Dear colleague,

At high conversion, pump depletion limits the second-harmonic output of your periodically poled waveguide, and a small error in the poling period turns steady conversion into an exchange of power back and forth. The following problem treats both cases for a model device.

## Problem

A continuous wave of vacuum wavelength $\lambda$ = 1550 nm and power $P_0$ = 0.5 W enters a periodically poled LiNbO₃ waveguide of length $L$ = 2 cm. No second harmonic enters. The model waveguide has these assumed parameters:

- normalised efficiency $\eta_n$ = 100 % W⁻¹ cm⁻², defined as $P_2/(P_0^2L^2)$ for phase-matched conversion in the limit of small conversion;
- mode indices $n_1$ = 2.14 at the fundamental and $n_2$ = 2.18 at the second harmonic;
- nonlinear coefficient $d$ = 25 × 10⁻¹² m/V, whose sign alternates along the guide in domains of equal length.

Find:

1. the mode area $A$ that corresponds to $\eta_n$, if both waves are modelled as plane waves of uniform intensity over the same area;
2. the output powers when the poling period has its phase-matched value $\Lambda_0$;
3. the output powers when the period is uniformly 10 nm longer than $\Lambda_0$, and the length that would then convert most;
4. the largest lengthening of the period for which a guide of freely chosen length can still convert 90 % of the power, and the length it then needs.

The premises are lossless propagation in one mode at each frequency, slowly varying amplitudes, and no nonlinearity other than $d$.

## Solution

### Coupled amplitudes

Let $\omega=2\pi c/\lambda$ be the angular frequency of the fundamental, and write

$$E=\tfrac12\left[A_1e^{i(k_1z-\omega t)}+A_2e^{i(k_2z-2\omega t)}\right]+\text{c.c.},\qquad P^{(2)}=2\varepsilon_0 d(z)E^2 ,$$

with $k_1=n_1\omega/c$, $k_2=2n_2\omega/c$ and intensities $I_j=\tfrac12 n_j\varepsilon_0c|A_j|^2$. Squaring the field gives polarisation amplitudes $2\varepsilon_0d(z)A_2A_1^*e^{i(k_2-k_1)z}$ at $\omega$ and $\varepsilon_0d(z)A_1^2e^{2ik_1z}$ at $2\omega$. With second derivatives of the amplitudes dropped, the wave equation becomes

$$A_1'=\frac{i\omega d(z)}{n_1c}A_2A_1^*e^{i(k_2-2k_1)z},\qquad A_2'=\frac{i\omega d(z)}{n_2c}A_1^2e^{-i(k_2-2k_1)z}.$$

The primes denote $d/dz$. For a poling period $\Lambda$, $d(z)$ is $d$ times the sign of $\cos(2\pi z/\Lambda)$. Its Fourier components $e^{\pm 2\pi iz/\Lambda}$ each have the coefficient $d_{\rm eff}=2d/\pi$. I keep in each equation the component that offsets $k_2-2k_1$. This replaces $d(z)$ by $d_{\rm eff}$ and $k_2-2k_1$ by

$$\Delta k=k_2-2k_1-\frac{2\pi}{\Lambda}.$$

Now scale both amplitudes by the input intensity $I_1(0)$:

$$A_1=\sqrt{\frac{2I_1(0)}{n_1\varepsilon_0c}}\,a,\qquad A_2=\sqrt{\frac{2I_1(0)}{n_2\varepsilon_0c}}\,b\,e^{-i\Delta k z}.$$

Then $|a|^2$ and $|b|^2$ are the fractions of the input power in the two waves, and

$$a'=iG\,b\,a^*,\qquad b'=iG\,a^2+i\Delta k\,b,\qquad G^2=\frac{2\omega^2d_{\rm eff}^2I_1(0)}{\varepsilon_0c^3n_1^2n_2}.$$

### One equation for the conversion

Let $y=|b|^2$ and $Q=a^2b^*$. The coupled equations give

$$y'=-2G\,\mathrm{Im}\,Q,\qquad (|a|^2)'=+2G\,\mathrm{Im}\,Q,$$

so $|a|^2=1-y$. They also give

$$(\mathrm{Re}\,Q)'=\Delta k\,\mathrm{Im}\,Q=-\frac{\Delta k}{2G}\,y',$$

$$(\mathrm{Im}\,Q)'=G\left[2y(1-y)-(1-y)^2\right]-\Delta k\,\mathrm{Re}\,Q .$$

Since $Q$ and $y$ vanish at $z=0$, $\mathrm{Re}\,Q=-\Delta k\,y/(2G)$. With $s=|\Delta k|/G$,

$$y''=2G^2\left[(1-y)^2-2y(1-y)-\tfrac12s^2y\right],\qquad y(0)=y'(0)=0 .$$

The right side is a polynomial in $y$, so these initial values fix one solution. Multiplying by $2y'$ and integrating from $z=0$ gives

$$y'^2=4G^2\left[y(1-y)^2-\tfrac14s^2y^2\right].$$

Put $y=v^2$, with $v$ allowed to change sign. Then

$$v'^2=G^2\left[(1-v^2)^2-\tfrac14s^2v^2\right]=G^2\left(1-\frac{v^2}{v_b^2}\right)\left(1-v_b^2v^2\right).$$

Comparing coefficients of $v^2$ requires $1/v_b-v_b=s/2$ for the root with $0<v_b\le1$, hence

$$\frac1{v_b}=\frac s4+\sqrt{1+\left(\frac s4\right)^2}.$$

**Phase-matched case.** For $\Delta k=0$, $v_b=1$ and $v'=G(1-v^2)$, so

$$\frac{P_2}{P_0}=\tanh^2(GL),\qquad \frac{P_1}{P_0}=\mathrm{sech}^2(GL).$$

**Mismatched case.** For $\Delta k\ne0$, $v=v_b\,\mathrm{sn}(Gz/v_b,k)$ with modulus $k=v_b^2$, because the Jacobi function obeys $(d\,\mathrm{sn}/du)^2=(1-\mathrm{sn}^2)(1-k^2\mathrm{sn}^2)$. Therefore

$$\frac{P_2}{P_0}=v_b^2\,\mathrm{sn}^2\!\left(\frac{GL}{v_b},\,k=v_b^2\right).$$

This $y$ is smooth and satisfies the second-order equation through its turning points as well, so it is the required solution. It first reaches its maximum $v_b^2$ at

$$L_{\max}=\frac{v_bK}{G},\qquad K=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-v_b^4\sin^2\theta}},$$

and returns to zero at $2L_{\max}$, which is the period of the exchange.

### 1. Mode area

As $GL\to0$, $\tanh^2(GL)\to G^2L^2$. The definition of $\eta_n$ then gives $G^2=\eta_nP_0$. Inserting $I_1(0)=P_0/A$ into $G^2$ yields

$$A=\frac{2\omega^2d_{\rm eff}^2}{\varepsilon_0c^3n_1^2n_2\eta_n}.$$

Here $\omega$ = 1.22 × 10¹⁵ s⁻¹, $d_{\rm eff}$ = 1.59 × 10⁻¹¹ m/V and $\eta_n$ = 1.00 W⁻¹ cm⁻². The result is $A$ = 31.4 µm², and the input intensity is 1.59 × 10⁶ W/cm².

### 2. Correct period

The phase-matched period follows from $k_2-2k_1=2\pi/\Lambda_0$:

$$\Lambda_0=\frac{\lambda}{2(n_2-n_1)},$$

which is 19.375 µm. The coupling is

$G=\sqrt{\eta_nP_0}$ = (1.00 W⁻¹ cm⁻² × 0.5 W)$^{1/2}$ = 0.707 cm⁻¹,

so $GL$ = 0.707 cm⁻¹ × 2 cm = 1.41. The output is

- second harmonic: $\tanh^2(GL)$ = 78.9 %, or 0.395 W;
- fundamental: $\mathrm{sech}^2(GL)$ = 21.1 %, or 0.105 W.

The undepleted formula $G^2L^2$ would give 200 %, more power than enters the guide.

### 3. Period too long

With $\Lambda=\Lambda_0+\delta\Lambda$ and $\delta\Lambda$ = 10 nm,

$$\Delta k=2\pi\left(\frac1{\Lambda_0}-\frac1\Lambda\right),$$

which is 1.67 cm⁻¹. Division by $G$ gives $s$ = 2.37, and hence $v_b$ = 0.570 and $v_b^2$ = 0.325. No length can convert more than 32.5 % at this power and mismatch.

The complete elliptic integral is $K$ = 1.62, so the best length is

$L_{\max}$ = 0.570 × 1.62 / (0.707 cm⁻¹) = 1.30 cm.

Your guide is longer than this and shorter than $2L_{\max}$ = 2.61 cm. At its end, power is flowing back to the fundamental.

The plot below shows the fraction $P_2/P_0$ against the length of the guide, for the correct period and for a period 10 nm too long, both at $P_0$ = 0.5 W. With the correct period the conversion rises steadily towards completion, whereas with the error it rises and falls back to zero repeatedly. The vertical line marks your guide's length of 2 cm, which lies on the first descent of the mismatched curve.

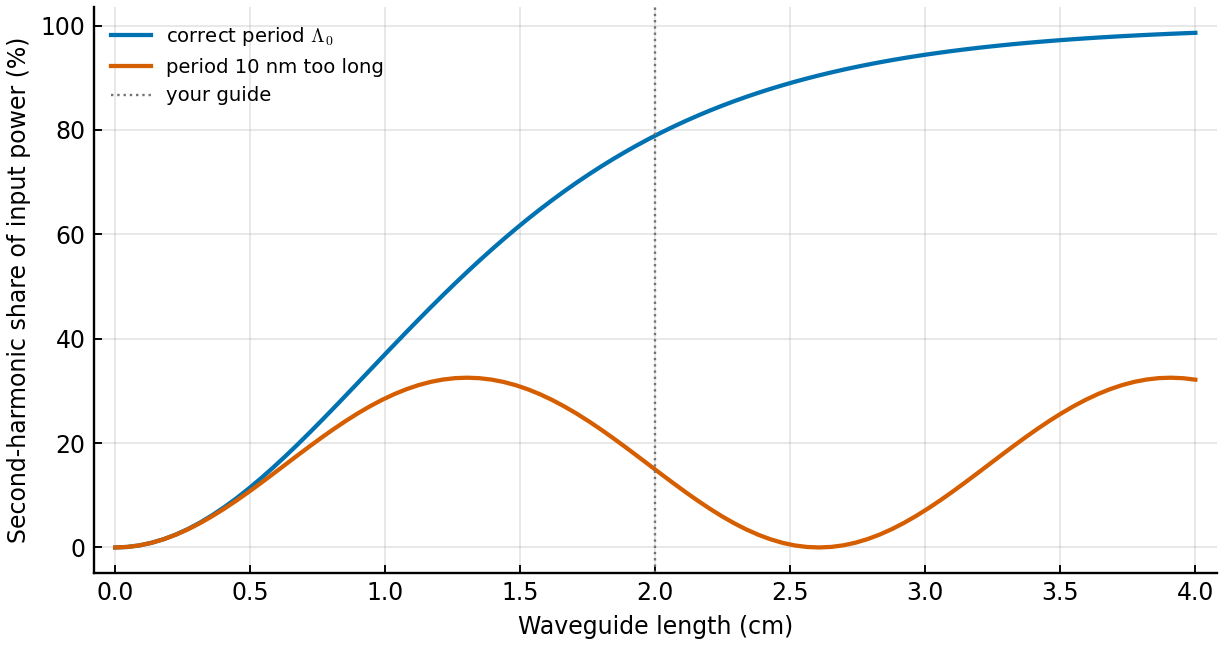

For the value at the end, set $u=GL/v_b$ = 2.48 and use the Fourier series

$$\mathrm{sn}(u,k)=\frac{2\pi}{kK}\sum_{j=0}^{\infty}\frac{q^{j+1/2}}{1-q^{2j+1}}\sin\frac{(2j+1)\pi u}{2K},\qquad q=e^{-\pi K'/K},$$

where $K'$ is the complete integral with $k^2=v_b^4$ replaced by $1-v_b^4$. It gives $\mathrm{sn}$ = 0.677. The output is

- second harmonic: $v_b^2\,\mathrm{sn}^2$ = 14.9 %, or 0.0746 W;
- fundamental: 85.1 %, or 0.425 W.

If depletion is ignored, $|a|=1$ and direct integration gives

$$\frac{P_2}{P_0}=G^2L^2\left[\frac{\sin(\Delta kL/2)}{\Delta kL/2}\right]^2,$$

or 70.7 %. This exceeds the ceiling $v_b^2$, so the undepleted formula fails for this guide at 0.5 W.

### 4. Tolerance on the period

Since $1/v_b$ grows with $s$, the ceiling $v_b^2$ falls as the mismatch grows. Let $\eta_t$ = 90 % be the required conversion. Setting $v_b^2=\eta_t$ in $1/v_b-v_b=s/2$ gives the largest allowed mismatch:

$$|\Delta k|_t=2G\left(\frac1{\sqrt{\eta_t}}-\sqrt{\eta_t}\right),$$

which is 0.149 cm⁻¹. The corresponding period satisfies

$$\frac1{\Lambda_t}=\frac1{\Lambda_0}-\frac{|\Delta k|_t}{2\pi}.$$

The period may therefore be at most 0.891 nm longer than $\Lambda_0$. At that limit the target is first reached at $L_{\max}$ = 3.06 cm, evaluated with $v_b^2=\eta_t$. This is longer than your present guide.

### Results for the model waveguide

| Case | Length (cm) | Second harmonic (W) | Fundamental (W) |
|---|---|---|---|
| Correct period | 2 | 0.395 | 0.105 |
| Period 10 nm too long | 2 | 0.0746 | 0.425 |
| Same error, best length | 1.30 | 0.163 | 0.337 |

With the period error present, shortening the guide to $L_{\max}$ raises the second-harmonic power; correcting the period at the present length raises it further.